Student: The Boltzmann equation puts an energy delta function into every collision. How can energies be that sharp just after the interaction has been switched on?

Lecturer: We will derive a collision integral without that delta function and obtain the golden rule as a limit. Take fermions with

H = ∑₁ ε₁ c₁†c₁ + H_int,  H_int = (1/4) ∑₁₂₃₄ W₁₂₃₄ c₁†c₂†c₄c₃.

Each digit labels a one-particle state. W is the direct minus the exchange matrix element, so it changes sign under 1↔2 or 3↔4, and W₃₄₁₂ = W₁₂₃₄*.

We start from three premises. First, the state at t = 0 is uncorrelated, meaning that Wick's theorem holds for it, and W is constant from then on. Second, Green's functions and self-energies are diagonal in the state label, so the one-particle density matrix reduces to occupations n; write n̄ = 1 − n. Third, the Hartree–Fock self-energy vanishes, so ⟨H_int⟩ is the correlation energy E_corr.

With θ the step function and the state label suppressed, define

G^<(t,t′) = i⟨c†(t′)c(t)⟩,  G^>(t,t′) = −i⟨c(t)c†(t′)⟩,
G^R = θ(t − t′)(G^> − G^<),  G^A = −θ(t′ − t)(G^> − G^<).

At equal times G^< = in and G^> = −in̄.

Student: Those functions have two times. An occupation has one.

Lecturer: We extract its equation from theirs. Call the self-energy S, with S^R = θ(t − t′)(S^> − S^<), and write ∫[a,b] for an integral from a to b. For an uncorrelated initial state the Kadanoff–Baym equation is

(iħ∂ₜ − ε)G^<(t,t′) = ∫[0,t] ds S^R(t,s)G^<(s,t′) + ∫[0,t′] ds S^<(t,s)G^A(s,t′),  (1)

and the same holds with > in place of <. At t′ = t the two terms containing S^<G^< cancel, and the right side becomes

I(t) = ∫[0,t] ds [S^>(t,s)G^<(s,t) − S^<(t,s)G^>(s,t)].  (2)

Since G^<(t,t′)* = −G^<(t′,t), the rate dn/dt is twice the imaginary part of ∂ₜG^<(t,t′) at t′ = t. By (1) that derivative is (εn − iI)/ħ.

The Heisenberg equation also makes the left side of (1) at equal times equal to i⟨c†[c,H_int]⟩. Each term of H_int has two creation operators, so ∑₁ c₁†[c₁,H_int] = 2H_int. Therefore

dn₁/dt = −(2/ħ) Re I₁,  E_corr = (1/2) ∑₁ Im I₁.  (3)

Student: You have moved everything unknown into S.

Lecturer: The fourth premise fixes it. We keep the self-energy diagrams of second order in W, the second Born approximation:

S₁^<(t,s) = [1/(2ħ)] ∑₂₃₄ |W₁₂₃₄|² G₃^<(t,s) G₄^<(t,s) G₂^>(s,t).  (4)

Interchanging < and > gives S^>. The factor 1/2 compensates for counting each pair as both (3,4) and (4,3).

Student: It still doesn't close. You need G^< at unequal times, and you would have to guess it from n.

Lecturer: We can derive its leading part. For t > t′, split the first integral in (1) at s = t′ and move the later piece to the left:

(iħ∂ₜ − ε)G^<(t,t′) − ∫[t′,t] ds S^R(t,s)G^<(s,t′) = Q(t,t′),

Q(t,t′) = ∫[0,t′] ds [S^R(t,s)G^<(s,t′) + S^<(t,s)G^A(s,t′)].

Regard this as a linear initial-value problem in t with source Q and starting value in(t′). By the Dyson equation, G^R(t,t′) solves the homogeneous problem with starting value −i. Duhamel's principle then gives

G^<(t,t′) = −G^R(t,t′)n(t′) + (1/ħ) ∫[t′,t] dt″ G^R(t,t″)Q(t″,t′).  (5)

Drop the last term, obtain t < t′ by complex conjugation, and repeat the argument for G^>:

G^<(t,t′) = −G^R(t,t′)n(t′) + n(t)G^A(t,t′),
G^>(t,t′) = G^R(t,t′)n̄(t′) − n̄(t)G^A(t,t′).  (6)

This is the generalised Kadanoff–Baym ansatz. In either time order the occupation stands at the earlier time, because that is where the initial-value problem starts.

Student: What entitles you to drop that term?

Lecturer: It vanishes at t = t′, so (6) preserves the equal-time values. It also contains S and is therefore of order W². Since I already carries a factor W², the omission changes I at order W⁴ at fixed t. The same counting applies when we replace the propagators by the free ones,

G^R = −iθ(t − t′) exp[−iε(t − t′)/ħ],  G^A = iθ(t′ − t) exp[−iε(t − t′)/ħ].

Equation (6) with these propagators is our fifth premise.

Student: Then show me where gain and loss come from.

Lecturer: Put τ = t − s ≥ 0. We now have

G^<(t,s) = in(s) exp(−iετ/ħ),  G^>(t,s) = −in̄(s) exp(−iετ/ħ),

and reversing the time arguments reverses the sign of the exponent. Each product in (2) contains two factors i and two factors −i, which multiply to 1. The product S^>G^< carries n₁n₂n̄₃n̄₄, the product S^<G^> carries n̄₁n̄₂n₃n₄, and both have the phase exp(−iΔτ/ħ). Here and below

Δ = ε₃ + ε₄ − ε₁ − ε₂,  Φ = n̄₁n̄₂n₃n₄ − n₁n₂n̄₃n̄₄,

so Δ is the energy mismatch and Φ is “in minus out”. Suppressing the indices of W,

I₁(t) = −[1/(2ħ)] ∑₂₃₄ |W|² ∫[0,t] dτ exp(−iΔτ/ħ) Φ(t − τ).

Its real part gives, through (3), the non-Markovian collision integral

dn₁/dt = (2/ħ²) ∑′ |W|² ∫[0,t] dτ cos(Δτ/ħ) Φ(t − τ),  (7)

where ∑′ = (1/2)∑₂₃₄ counts each unordered pair (3,4) once. The rate at t depends on the occupations at all earlier times back to 0.

Student: But (7) allows collisions with Δ ≠ 0. You have lost energy conservation.

Lecturer: The kinetic energy E_kin = ∑₁ ε₁n₁ can change, but we must add E_corr. The imaginary part of the same I₁ gives

E_corr = [1/(4ħ)] ∑₁₂₃₄ |W|² ∫[0,t] ds sin[Δ(t − s)/ħ] Φ(s).  (8)

Call the time integral in (7) C. It is unchanged under 1↔2 and under 3↔4, and it changes sign when the pairs (1,2) and (3,4) are exchanged. That sign change makes ∑₁ dn₁/dt vanish, so particle number is conserved. In the sum for dE_kin/dt the same symmetries let us replace ε₁ by (ε₁ + ε₂ − ε₃ − ε₄)/4 = −Δ/4:

dE_kin/dt = −[1/(4ħ²)] ∑₁₂₃₄ |W|² Δ C.

Now differentiate (8). The upper limit contributes nothing because sin 0 = 0, and differentiating the sine gives

dE_corr/dt = +[1/(4ħ²)] ∑₁₂₃₄ |W|² Δ C.

Thus E_kin + E_corr is constant along every solution of (7).

Student: And if I wait long enough, the golden rule returns by itself?

Lecturer: That takes further premises. Let the states form a continuum, and define

F(E,t) = ∑′ |W|² Φ(t) δ(E − Δ).

Replace Φ(t − τ) by Φ(t) in (7). This is the Markov premise; at fixed t it holds to order W² in the rate, because the occupations themselves change at order W². The τ integral is then elementary:

dn₁/dt = (2/ħ) ∫ dE F(E,t) sin(Et/ħ)/E.  (9)

Let t grow in the sine with F held fixed. If F is integrable and of bounded variation near E = 0, Dirichlet's theorem says that each side of the origin contributes π/2 times the one-sided limit of F:

dn₁/dt → (π/ħ)[F(0⁺) + F(0⁻)].  (10)

If F is also continuous at zero, this is the golden rule, dn₁/dt = (2π/ħ) ∑′ |W|² Φ δ(Δ).

Student: Continuity sounds like a technicality.

Lecturer: It decides a factor of two in the following model of carrier multiplication in graphene. Assume conduction and valence bands with energies ±ħv|k|, four flavours for spin and valley, and a large area A. Keep the Auger-type processes

conduction + valence ↔ conduction + conduction,

and set all other elements to zero. The forward process creates an electron–hole pair. Total wave vector and each particle's flavour are conserved. Assume the direct element (U/A) exp[−|Δ|/(2Λ)], with strength U, cutoff Λ and no further angular dependence. For equal flavours it cancels against exchange, which leaves g = 3 of the four assumed flavours for the new pair. Set W to zero when an outgoing state equals an incoming one, which removes the Hartree–Fock term.

Start with a full valence band and one conduction electron in state 1, with wave vector k, κ = |k| and ε₁ = ħvκ. It scatters to p while lifting a valence electron from −r to the conduction state q. Then

k = p + q + r,  Δ = ħv(|p| + |q| + |r| − κ).

We work to order U², so Φ keeps its initial value −1 for these processes. Hence F = −J, with

J(E) = [gU²/(ħv)] exp(−E/Λ) D(E/(ħv)),

D(u) = (2π)⁻⁴ ∫ d²p d²q δ(u − |p| − |q| − |r| + κ).

Student: The triangle inequality gives Δ ≥ 0, with equality when p, q and r all point along k. That set has measure zero, so shouldn't the long-time rate vanish?

Lecturer: The inequality gives D = 0 for u < 0, but we need the limit from above too. The Laplace transform of D, with variable b > 0, is exp(bκ) times a convolution of three functions exp(−b|p|). Use the two-dimensional Fourier pair

(2π)⁻² ∫ d²p exp(−b|p| + ip·x) = b/[2π(b² + x²)^(3/2)].

By the convolution theorem,

∫[0,∞] du exp(−bu) D(u) = exp(bκ) [b/(2π)]³ ∫ d²x exp(−ik·x) (b² + x²)^(−9/2).

The inverse of the pair reads

∫ d²x exp(−ik·x) (b² + x²)^(−3/2) = 2π exp(−bκ)/b.

Apply −(1/b)∂/∂b three times. On the left the exponent becomes −9/2 and a factor 3·5·7 appears. Carrying out the derivatives on the right, we find

∫[0,∞] du exp(−bu) D(u) = (κ³/b + 6κ²/b² + 15κ/b³ + 15/b⁴)/(420π²).

Since uᵐ/m! has the transform 1/bᵐ⁺¹, we obtain for E > 0, with y = E/ε₁,

J(E) = J₀ exp(−E/Λ) [1 + 6y + (15/2)y² + (5/2)y³],
J₀ = gU²ε₁³/[420π²(ħv)⁴].  (11)

So J jumps from 0 to J₀ at E = 0. Each collision empties state 1 and creates one pair, so the pair creation rate is γ = −dn₁/dt. By (10) its order-U² value tends to

γ∞ = πJ₀/ħ.

This is finite, and it is half of what inserting J₀ into the golden rule would give.

Student: And before that limit is reached?

Lecturer: Use (9) for the rate. In (8) each process appears eight times, through 1↔2, 3↔4 and the exchange of pairs. Therefore

γ = (2/ħ) ∫[0,∞] dE J(E) sin(Et/ħ)/E,
E_corr = −2 ∫[0,∞] dE J(E) [1 − cos(Et/ħ)]/E.

Both follow from J₀B = ∫[0,∞] dE J(E)[exp(iEt/ħ) − 1]/E. Put λ = Λ/ε₁ and w = 1/(1 − iΛt/ħ). The first term of (11) gives a Frullani integral, equal to ln w on the principal branch, and the others give factorial integrals:

B = ln w + 6λ(w − 1) + (15/2)λ²(w² − 1) + 5λ³(w³ − 1),

γ = (2J₀/ħ) Im B,  E_corr = 2J₀ Re B.  (12)

As t grows, w tends to zero and its phase to π/2, which reproduces γ∞.

Student: How large is the difference between the two rates?

Lecturer: Assume the model parameters v = 10⁶ m/s, U = 0.5 eV nm² and Λ = 0.5 eV, and give the electron ε₁ = 1 eV. Then J₀ = 0.964 meV, γ∞ = 4.60 ps⁻¹, and the time scale in w is ħ/Λ = 1.32 fs. Equation (12) gives for this model:

at t = 1 fs, γ = 10.3 ps⁻¹, or 2.25 times γ∞;
at t = 3 fs, γ = 7.24 ps⁻¹, or 1.57 times γ∞;
at t = 10 fs, γ = 5.37 ps⁻¹, or 1.17 times γ∞.

Integrating γ from 0 to 10 fs gives 0.0662 new pairs per initial electron, whereas the constant rate γ∞ would give 0.0460.

Student: So there are more pairs than the limiting rate predicts, and they were made with Δ > 0. What paid for them?

Lecturer: The correlation energy. It starts at zero, and by 10 fs it has fallen by 14.5 meV. Weighting each transition in (7) by its mismatch Δ gives a rise in kinetic energy of 14.5 meV over the same interval, so the sum is unchanged.

The plot below shows when the extra pairs are made: it follows the rate γ from (12) for ε₁ = 1 eV, Λ = 0.5 eV and the same v and U. The rate starts at zero, overshoots on the time scale ħ/Λ = 1.32 fs, and then falls slowly towards γ∞ = 4.60 ps⁻¹. It passes through 2γ∞, the value that inserting J₀ into the golden rule would give, but does not settle there.

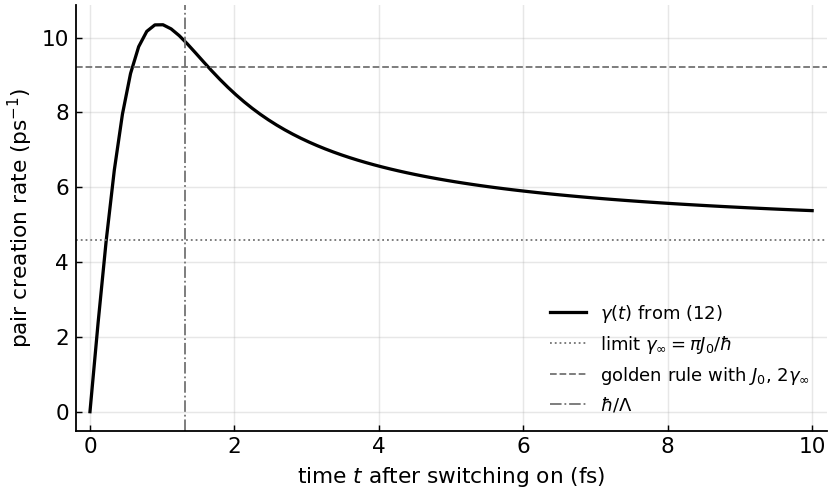

